\section*{Setting and claim}

\paragraph{Geometry.}
A plane X-ray wave of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ travels along $z$ and enters a stack of layers at $z=0$. The stack does not vary along $y$ and is to send the wave to a line focus at $x=0$, $z=f$. We treat the half $x>0$ and write vectors as $(x,z)$. Interface number $n$ lies at $x=r_n(z)$. Two neighbouring layers make one local period $d$, measured normal to the layers. The tilt $\theta$ is the angle between a layer and the axis, with the sign fixed by $dr_n/dz=-\tan\theta$. The distance from a point to the focus is $R=\sqrt{x^2+(f-z)^2}$.

\paragraph{Materials and field.}
Two materials without absorption alternate. Their refractive indices are $1-\delta_A$ and $1-\delta_B$, with both decrements much smaller than one and $\Delta=\delta_A-\delta_B>0$. To first order the susceptibility is $\chi=-2\delta$. Material A fills the space between interfaces $n$ and $n+1$ for even $n$. The electric field points along $y$ and has the time factor $e^{-i\omega t}$. It is parallel to every interface, and Maxwell's equations reduce to
\begin{equation}\label{eq:helm}
\nabla^2E+k^2(1+\chi)E=0 .
\end{equation}

\paragraph{The claim has a geometric half and a dynamical half.}
For $r_n\ll f$ and $z\ll f$, a focusing stack obeys Bragg's law at every point if
\begin{equation}\label{eq:wedge}
\theta=\frac{r_n(0)}{2f},\qquad r_n(z)=\sqrt{n\lambda f}\left(1-\frac{z}{2f}\right),
\end{equation}
so that all layers point at $z=2f$ on the axis. Next treat a small patch of the stack as a periodic slab of thickness $t$ whose faces are normal to its layers. Let $\eta$ be the fraction of the incident flux that the patch passes to the converging wave. For layers of equal width,
\begin{equation}\label{eq:eta}
\eta=\sin^2\frac{\pi t}{\Lambda},\qquad \Lambda=\frac{\lambda\cos\theta}{|\chi_1|},\qquad |\chi_1|=\frac{2\Delta}{\pi},
\end{equation}
where $\chi_1$ is the first Fourier coefficient of $\chi$. The efficiency first reaches unity at
\begin{equation}\label{eq:t1}
t_1=\frac{\Lambda}{2}=\frac{\pi\lambda\cos\theta}{4\Delta}\simeq\frac{\pi\lambda}{4\Delta}.
\end{equation}
Both derivations take as a premise that
\begin{equation}\label{eq:rho}
\rho=\frac{\Delta}{2\sin^2\theta}\ll1 .
\end{equation}

\section*{First derivation: coupled waves}

\paragraph{A stack that is not periodic still has a Fourier series.}
Introduce a smooth layer phase $\varphi(x,z)$ that equals $n\pi$ on interface $n$. It advances by $2\pi$ per period, and its gradient is normal to the layers:
\begin{equation}\label{eq:grad}
\nabla\varphi=\frac{2\pi}{d}\,(\cos\theta,\ \sin\theta).
\end{equation}
However $d$ and $\theta$ vary from place to place, $\chi$ is a periodic function of $\varphi$, so $\chi=\sum_h\chi_he^{ih\varphi}$. With equal layers, A occupies $0<\varphi<\pi$ and B occupies $\pi<\varphi<2\pi$. The mean is $\chi_0=-(\delta_A+\delta_B)$. For $h\ne0$ the constant $-2\delta_B$ integrates to zero and leaves the step $-2\Delta$ inside A:
\begin{equation}\label{eq:fourier}
\chi_h=\frac{-2\Delta}{2\pi}\int_0^{\pi}e^{-ih\varphi}\,d\varphi=
\begin{cases}2i\Delta/(\pi h),&h\ \text{odd},\\ 0,&h\ \text{even}.\end{cases}
\end{equation}
Hence $\chi_{\pm1}=\pm i|\chi_1|$ with $|\chi_1|=2\Delta/\pi$. The factor 2 comes from $\chi=-2\delta$ and the factor $1/\pi$ from the square wave.

\paragraph{The diffracted wave takes its phase from the layers.}
Keep the incident wave and one diffracted wave,
\begin{equation}
E=e^{ikz}\left(E_0+E_1e^{-i\varphi}\right).
\end{equation}
The second term has the local wave vector $\mathbf K=k\hat{\mathbf z}-\nabla\varphi$, which is turned towards the axis. Insert this field in \eqref{eq:helm} and collect the coefficients of $e^{ikz}$ and $e^{ikz-i\varphi}$. Drop the other harmonics and the second derivatives of the amplitudes. The result is
\begin{align}
2ik\,\partial_zE_0+k^2\chi_0E_0+k^2\chi_1E_1&=0,\label{eq:tt0}\\
2i\mathbf K\cdot\nabla E_1+i(\nabla\cdot\mathbf K)E_1+(D+k^2\chi_0)E_1+k^2\chi_{-1}E_0&=0.\label{eq:tt1}
\end{align}
By \eqref{eq:grad}, the mismatch $D$ is
\begin{equation}\label{eq:D}
D=k^2-|\mathbf K|^2=\frac{2\pi}{d}\left(2k\sin\theta-\frac{2\pi}{d}\right).
\end{equation}

\paragraph{Where the cosine comes from, and why the mean index drops out.}
Within a patch $d$ and $\theta$ are constant, so $\nabla\cdot\mathbf K=0$. Let $s$ be the depth along the layers, in the direction $(-\sin\theta,\cos\theta)$. The slab is uniformly lit, so the amplitudes are functions of $s$. The two wave vectors differ by $\nabla\varphi$, which is normal to the layers, and therefore share the component $k\cos\theta$ along $s$. Both derivative terms become $2ik\cos\theta\,d/ds$. The terms in $\chi_0$ then act alike on both waves, and the common phase factor $\exp(ik\chi_0s/2\cos\theta)$ removes them. What remains is
\begin{equation}\label{eq:coupled}
\frac{dE_0}{ds}=-\kappa E_1,\qquad \frac{dE_1}{ds}=\kappa E_0+2i\kappa wE_1,
\end{equation}
with
\begin{equation}\label{eq:kappa}
\kappa=\frac{k|\chi_1|}{2\cos\theta}=\frac{\pi}{\Lambda},\qquad w=\frac{D}{2k^2|\chi_1|}.
\end{equation}

\paragraph{Full transfer requires zero mismatch.}
Eliminating $E_0$ gives $E_1''-2i\kappa wE_1'+\kappa^2E_1=0$, whose exponents are $i\kappa(w\pm\sqrt{1+w^2})$. At the entrance $E_0=1$ and $E_1=0$, so $E_1'=\kappa$ there and
\begin{equation}
E_1=e^{i\kappa ws}\,\frac{\sin\left(\kappa s\sqrt{1+w^2}\right)}{\sqrt{1+w^2}} .
\end{equation}
The two waves have the same wavenumber normal to the faces, so their fluxes through the faces are in the ratio of their squared amplitudes:
\begin{equation}\label{eq:detuned}
\eta=|E_1(t)|^2=\frac{\sin^2\left(\kappa t\sqrt{1+w^2}\right)}{1+w^2}.
\end{equation}
This cannot exceed $1/(1+w^2)$, so unit efficiency requires $w=0$. Setting $w=0$ gives \eqref{eq:eta}, and $\kappa t=\pi/2$ gives \eqref{eq:t1}. At $t=\Lambda$ the flux is back in the incident wave.

\paragraph{The tilt is half the deflection.}
By \eqref{eq:D}, $w=0$ is Bragg's law, $2d\sin\theta=\lambda$. The length of $\nabla\varphi$ is then $2k\sin\theta$, and
\begin{equation}
\mathbf K=k\hat{\mathbf z}-2k\sin\theta\,(\cos\theta,\ \sin\theta)=k\,(-\sin2\theta,\ \cos2\theta).
\end{equation}
This vector points at the focus if
\begin{equation}\label{eq:tilt}
\tan2\theta=\frac{x}{f-z}.
\end{equation}
At the entrance, at a distance $x=r\ll f$ from the axis, the tilt is $\theta=r/2f$. Bragg's law then fixes the period as $d=\lambda f/r$.

\paragraph{The local conditions fit together into one stack.}
Bragg's law and \eqref{eq:tilt} prescribe both the length and the direction of $\nabla\varphi$ at every point. A stack with these properties exists if the prescribed vector field is a gradient. It is one: a vector of length $k$ that points at the focus is $\mathbf K=-k\nabla R$, so $\nabla\varphi=k\nabla(z+R)$. With $\varphi=0$ on the axis,
\begin{equation}\label{eq:phi}
\varphi=k\,(z+R-f)=\frac{kx^2}{2(f-z)}-\frac{kx^4}{8(f-z)^3}+\dots
\end{equation}
Equating the first term to $n\pi$ gives $r_n=\sqrt{n\lambda(f-z)}$. Its expansion to first order in $z/f$ is \eqref{eq:wedge}, which vanishes at $z=2f$ for every $n$. This completes the first derivation.

\paragraph{Straight layers carry a phase error.}
Insert the straight layers \eqref{eq:wedge} in \eqref{eq:phi} and use $(1-z/2f)^2=(1-z/f)+z^2/4f^2$. To leading order in each correction,
\begin{equation}\label{eq:err}
\varphi-n\pi=\frac{\pi nz^2}{4f^2}-\frac{\pi n^2\lambda}{4f}.
\end{equation}
The first term comes from replacing a curved layer by its tangent, the second from the quartic term of \eqref{eq:phi}. Both grow with $n$. The straight wedge stands for the stack \eqref{eq:phi} when both are much smaller than one at the outermost interface and at $z=t$.

\paragraph{The cosine belongs to one way of cutting the faces.}
Let the faces be normal to the axis instead, with $D=0$. The amplitudes are now functions of $z$, and the derivative terms of \eqref{eq:tt0} and \eqref{eq:tt1} are $2ik\,d/dz$ and $2ik\cos2\theta\,d/dz$. Remove the common factor $\exp(ik\chi_0z/2)$ and take $\sqrt{\cos2\theta}\,E_1$, whose squared modulus is the relative flux, as the new amplitude. The form \eqref{eq:coupled} returns, with
\begin{equation}\label{eq:cut}
\kappa=\frac{k|\chi_1|}{2\sqrt{\cos2\theta}},\qquad w=\frac{\chi_0\sin^2\theta}{|\chi_1|\sqrt{\cos2\theta}} .
\end{equation}
Both changes are of second order in $\theta$. To first order in $\theta$ the two cuts therefore give the same result, $t_1=\pi\lambda/4\Delta$.

\paragraph{The discarded orders are controlled by $\rho$.}
Order $h$ has the wave vector $k\hat{\mathbf z}-h\nabla\varphi$. When Bragg's law holds, its mismatch is $-h(h-1)(2\pi/d)^2$, and $(2\pi/d)^2/(k^2|\chi_1|)=\pi/\rho$. Keep all orders in the slab with faces normal to the layers, and write their amplitudes as $E_h=i^ha_h$. The steps that led to \eqref{eq:coupled}, with the coefficients \eqref{eq:fourier}, now give
\begin{equation}\label{eq:many}
i\,\frac{da_h}{d(\kappa s)}=\frac{\pi}{\rho}\,h(h-1)\,a_h+\sum_{h'\ne h}\frac{\sin[\pi(h-h')/2]}{h-h'}\,a_{h'} .
\end{equation}
The diagonal term vanishes for $h=0$ and $h=1$. The nearest other orders, $h=-1$ and $h=2$, have the diagonal term $2\pi/\rho$ and couple with unit strength to $h=0$ and $h=1$ respectively. First-order perturbation theory gives them an admixture of $\rho/2\pi$ in amplitude. Keeping two waves is thus the limit \eqref{eq:rho}.

\section*{Second derivation: a sum over mirror reflections}

\paragraph{Equal paths fix the shape of the mirrors.}
Treat every interface as a weak mirror and add the amplitudes of all ray paths. A ray that arrives parallel to the axis and is reflected at $(x,z)$ reaches the focus after a path $z+R$ from the entrance plane. By Fermat's principle an interface focuses the incident wave if this path is constant along it. Successive interfaces lead from B to A and from A to B, and their reflection amplitudes have opposite signs, as \eqref{eq:fresnel} shows below. Their contributions reinforce one another when the paths differ by half a wavelength. Counting from the axial path $f$, we require $z+R=f+n\lambda/2$. Squaring $R=f-z+n\lambda/2$ gives
\begin{equation}\label{eq:parabola}
r_n(z)^2=n\lambda(f-z)+\frac{n^2\lambda^2}{4}.
\end{equation}
The interfaces are parabolas with a common focus. For $n\lambda\ll f$ and $z\ll f$ they reduce to the straight lines \eqref{eq:wedge}.

\paragraph{Why the layers aim at $2f$ when the rays aim at $f$.}
Let P be the point where an interface meets the entrance plane, F the focus, and T the point where the tangent at P meets the axis. The incident ray is parallel to the axis and meets the tangent at the angle $\theta$, so the triangle PFT has the angle $\theta$ at T. By the law of reflection its angle at P is also $\theta$. The triangle is isosceles, with $\mathrm{FT}=\mathrm{FP}=f+n\lambda/2$. The point T therefore lies at
\begin{equation}\label{eq:T}
z_T=2f+\frac{n\lambda}{2},\qquad \tan\theta=\frac{r_n(0)}{z_T}.
\end{equation}
For $n\lambda\ll f$ all tangents meet at $2f$, and the tilt is $r_n(0)/2f$.

\paragraph{Bragg's law is here a consequence.}
Moving a mirror by $\ell$ along its normal changes the reflected path by $2\ell\sin\theta$. Neighbouring interfaces differ in path by $\lambda/2$, so each layer has the width $\lambda/(4\sin\theta)$. The layers are locally equal, and their period obeys $2d\sin\theta=\lambda$.

\paragraph{The strength of one mirror.}
In a patch, let $\xi$ be the coordinate normal to the layers, increasing away from the axis. The interfaces lie at $\xi_j=jd/2$, with A in $0<\xi<d/2$. A face normal to the layers conserves the wavenumber along $\xi$, which is $q=k\sin\theta=\pi/d$. The wavenumber $\beta$ along the layers is common to both materials. We take for it the value in the medium of mean index, $\beta^2=k^2(1-\delta_A-\delta_B)-q^2$, and let the reflections supply the remaining variation with depth. By \eqref{eq:helm} the normal wavenumbers in the two materials are
\begin{equation}\label{eq:qAB}
q_A^2=q^2-k^2\Delta=q^2(1-2\rho),\qquad q_B^2=q^2+k^2\Delta=q^2(1+2\rho).
\end{equation}
Let a wave of unit amplitude in B meet A, and call the reflected amplitude $\sigma$. Continuity of the field makes the transmitted amplitude $1+\sigma$. Continuity of its normal derivative requires $q_B(1-\sigma)=q_A(1+\sigma)$. This gives the Fresnel amplitude
\begin{equation}\label{eq:fresnel}
\sigma=\frac{q_B-q_A}{q_B+q_A}=\rho+O(\rho^3).
\end{equation}
Exchanging A and B reverses its sign. For amplitudes normalised to flux, the transmission in either direction is $\tau=\sqrt{1-\sigma^2}$.

\paragraph{Two alternating signs cancel.}
Write the outward wave as $ue^{iq\xi}$ and the inward wave as $ve^{-iq\xi}$. The layers lean towards the axis, so the incident wave is the outward one and the converging wave is the inward one. At interface $j$ the outward wave has the Fresnel amplitude $(-1)^j\sigma$. Referring both waves to $\xi=0$ adds the factor $e^{2iq\xi_j}=(-1)^j$. Each reflection from $u$ to $v$ therefore contributes $+\sigma$. The inward wave meets the same interface from the other side, with the Fresnel amplitude $-(-1)^j\sigma$ and the factor $e^{-2iq\xi_j}=(-1)^j$. Each reflection from $v$ to $u$ contributes $-\sigma$. All interfaces thus act by the same rule,
\begin{equation}\label{eq:rule}
u\to\tau u-\sigma v,\qquad v\to\sigma u+\tau v .
\end{equation}

\paragraph{Refraction in single layers cancels in pairs.}
The rule \eqref{eq:rule} assigns the phase $qd/2=\pi/2$ to each crossing of a layer. By \eqref{eq:qAB} the phase is, to first order, $(\pi/2)(1-\rho)$ in A and $(\pi/2)(1+\rho)$ in B. These deviations are of the same order as $\sigma$, but they do not accumulate, because between reflections a ray crosses A and B in turn. A path with $m$ reflections keeps a remainder that is at most of order $(m+1)\rho$. The phase $\beta t$ gathered along the layers is the same for all paths and drops out of the efficiency.

\paragraph{Counting the paths.}
Between two interfaces a ray advances by $d/(2\tan\theta)$ along the layers, whether or not it has just been reflected. To within one crossing, every path through the slab therefore meets
\begin{equation}\label{eq:M}
M=\frac{2t\tan\theta}{d}
\end{equation}
interfaces. Under uniform illumination every path starts with $u=1$, so the paths that end at one point can be added without regard to where they began. A path ends in the converging wave if its number $m$ of reflections is odd. There are $\binom{M}{m}$ ways to choose the interfaces that reflect. Of the $m$ reflections, $(m-1)/2$ lead from $v$ back to $u$ and carry a minus sign. By the binomial theorem,
\begin{equation}\label{eq:sum}
v=\sum_{m\ \mathrm{odd}}\binom{M}{m}(-1)^{(m-1)/2}\sigma^m\tau^{M-m}
=\operatorname{Im}(\tau+i\sigma)^M=\sin(M\arcsin\sigma).
\end{equation}
The paths with even $m$ give $u=\cos(M\arcsin\sigma)$. Hence $u^2+v^2=1$, and the flux is conserved.

\paragraph{The limit of many weak mirrors.}
From \eqref{eq:rho}, \eqref{eq:M} and $2d\sin\theta=\lambda$,
\begin{equation}\label{eq:Mrho}
M\rho=\frac{2t\tan\theta}{d}\,\frac{\Delta}{2\sin^2\theta}=\frac{2\Delta\,t}{\lambda\cos\theta}.
\end{equation}
Let $\rho\to0$ at fixed $M\rho$. Then $M\arcsin\sigma\to M\rho$, and an error of one in $M$ has no effect on the limit. The term with $m$ reflections in \eqref{eq:sum} is bounded by $(M\sigma)^m/m!$. The phase remainders, of order $(m+1)\rho$, therefore change the sum by an amount of order $\rho$, which also vanishes. We obtain
\begin{equation}\label{eq:eta2}
\eta=v^2=\sin^2\frac{2\Delta\,t}{\lambda\cos\theta}.
\end{equation}
Writing the argument as $\pi t/\Lambda$ gives $\Lambda=\pi\lambda\cos\theta/2\Delta$. This is \eqref{eq:eta}, and its first maximum is \eqref{eq:t1}. The combination $2\Delta/\pi$ has appeared without a Fourier series. This completes the second derivation.

\paragraph{Why one thickness serves layers of different widths.}
At small angles the amplitude of one mirror falls as $\theta^{-2}$. The number of mirrors met per unit depth rises as $\theta^2$: one factor comes from the steeper crossing and one from the narrower layers. The product \eqref{eq:Mrho} is independent of the period, apart from the cosine. Full transfer takes $M=\pi/2\rho$ crossings, and these fit into the same $t_1$ wherever \eqref{eq:rho} holds.

\section*{What each route assumes}

\paragraph{Premises common to both.}
The incident wave is monochromatic, plane, parallel to the axis and polarised along $y$. The decrements are real and small, the interfaces are sharp, and the layers are locally equal. Reflection at the entrance and exit faces is left out. The form \eqref{eq:wedge} needs $r_n\ll f$, $t\ll f$ and small phase errors \eqref{eq:err}. For faces normal to the axis, \eqref{eq:cut} adds the condition $|\chi_0|\theta^2\ll|\chi_1|$.

\paragraph{Both replace the lens locally by a periodic slab.}
The waves that meet at one point of the exit face come from an entrance strip of width $2\theta t\simeq rt/f$. Since $d=\lambda f/r$, the period changes across this strip by the fraction $t/f$. The slab picture thus needs $t\ll f$, and the strip must lie inside the stack. The efficiency $\eta$ is a local quantity, and it applies to the part of the aperture where these conditions and \eqref{eq:rho} hold.

\paragraph{The coupled-wave route assumes few harmonics and slow amplitudes.}
It keeps two orders, and the admixture of their neighbours is $\rho/2\pi$. It drops second derivatives of amplitudes that vary at rates of order $k\delta$, and these are smaller than the first-derivative terms by a factor of order $\delta$. It also drops $\nabla\cdot\mathbf K$, which equals $-k/R$ for the stack \eqref{eq:phi}. The ratio of that term to the coupling $k^2|\chi_1|$ is $1/(kR|\chi_1|)\simeq t_1/\pi f$. The layer profile enters the two-wave equations through $\chi_0$ and $\chi_{\pm1}$. For another real periodic profile with small admixtures, the first two relations of \eqref{eq:eta} therefore hold with its own $|\chi_1|$.

\paragraph{The mirror route assumes rays and weak reflections.}
It uses sharp interfaces directly, through the Fresnel amplitude of a plane boundary. It uses equal layers to give all interfaces the same rule \eqref{eq:rule} and all paths the same number of crossings. It lets rays run at the angles $\pm\theta$ and leaves out diffraction at the ends of the layers. It finds the mirror shapes from vacuum paths, since mean refraction adds a common phase in the slab. It keeps every number of reflections, but needs each reflection to be weak. By \eqref{eq:qAB}, a propagating wave in A requires $\rho<1/2$.

\paragraph{The two small parameters are the same.}
The quantity $\rho$ is the amplitude of one reflection in the second route and $2\pi$ times the admixture of a discarded order in the first. With Bragg's law and $\theta=r/2f$,
\begin{equation}\label{eq:range}
\rho=\frac{2\Delta\,d^2}{\lambda^2}\simeq\frac{2\Delta f^2}{r^2}.
\end{equation}
Both routes therefore require $r\gg f\sqrt{2\Delta}$, and neither establishes \eqref{eq:eta} for the wide layers near the axis.

\paragraph{The premises in numbers: a model WSi$_2$/Si lens.}
Take a photon energy of 19.5~keV, so that $\lambda=0.0636$~nm, with outermost layers 5~nm wide and an assumed focal length of 2~mm. The model has no absorption and treats all electrons as free. For an electron density $n_e$ this gives $\delta=r_e\lambda^2n_e/2\pi$, where $r_e$ is the classical electron radius. For A we use the compiled lattice constants of WSi$_2$, $a=3.21395$~\AA\ and $c=7.83128$~\AA\ (listed by Pavlosiuk, 2022). The C11$_b$ cell holds two formula units, with atomic numbers 74 and 14, so $n_e=2.52$~\AA$^{-3}$. For B, which stands for silicon, we use an assumed $n_e=0.7$~\AA$^{-3}$. The following results belong to this model.

The decrements are given by $10^6\delta_A=4.57$ and $10^6\delta_B=1.27$, so $10^6|\chi_1|=2.10$. Equations \eqref{eq:eta} and \eqref{eq:t1} give $\Lambda=30.2$~$\mu$m and $t_1=15.1$~$\mu$m. The outermost interface has $n\simeq1272$, lies at $r=12.7$~$\mu$m and is tilted by 3.18~mrad. Over the depth $t_1$ it moves towards the axis by 48.1~nm, which is $M=9.61$ layer widths. Without this tilt, \eqref{eq:D} and \eqref{eq:kappa} would give $|w|=9.61$, and the two-wave formula \eqref{eq:detuned} would bound the efficiency by 1.1 per cent.

The efficiency $\eta$ of \eqref{eq:detuned} is plotted against the thickness $t$ for the outermost period of the model, $d=10$~nm, at the Bragg tilt, at $7/8$ and $3/4$ of it, and without tilt. At the Bragg tilt all the flux is in the converging wave at $t_1$ and back in the incident wave at $\Lambda$. A tilt that falls short by one eighth already gives $|w|=1.2$, which lowers the maximum to 41 per cent and moves it to a smaller thickness.

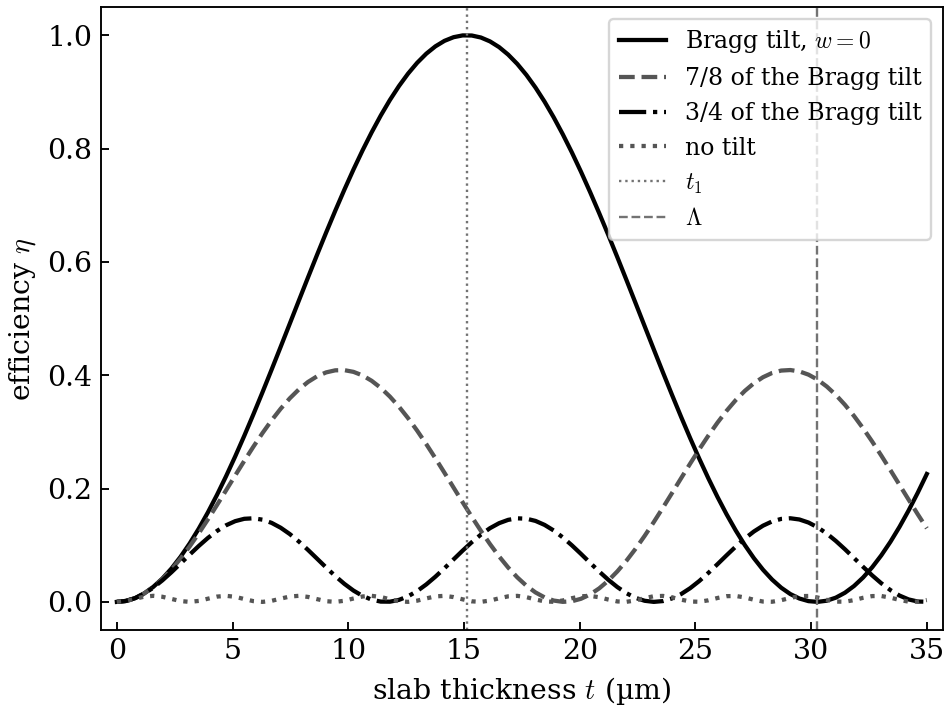

At the outer edge $\rho=0.163$, the admixture is $\rho/2\pi=0.026$, and $t_1$ is 0.76 per cent of $f$. The two terms of \eqref{eq:err} have the magnitudes 0.057~rad and 0.040~rad. With the orders $h=-9$ to $10$ kept, the two lowest eigenvalues of the matrix in \eqref{eq:many} differ by 1.998, against 2 for two waves. The beat length of these two modes thus agrees with $\Lambda$ to better than one per cent. Moving inwards, $\rho$ grows according to \eqref{eq:range} and reaches $1/2$ at $r=2f\sqrt{\Delta}=7.27$~$\mu$m, where the model's layers are 8.75~nm wide.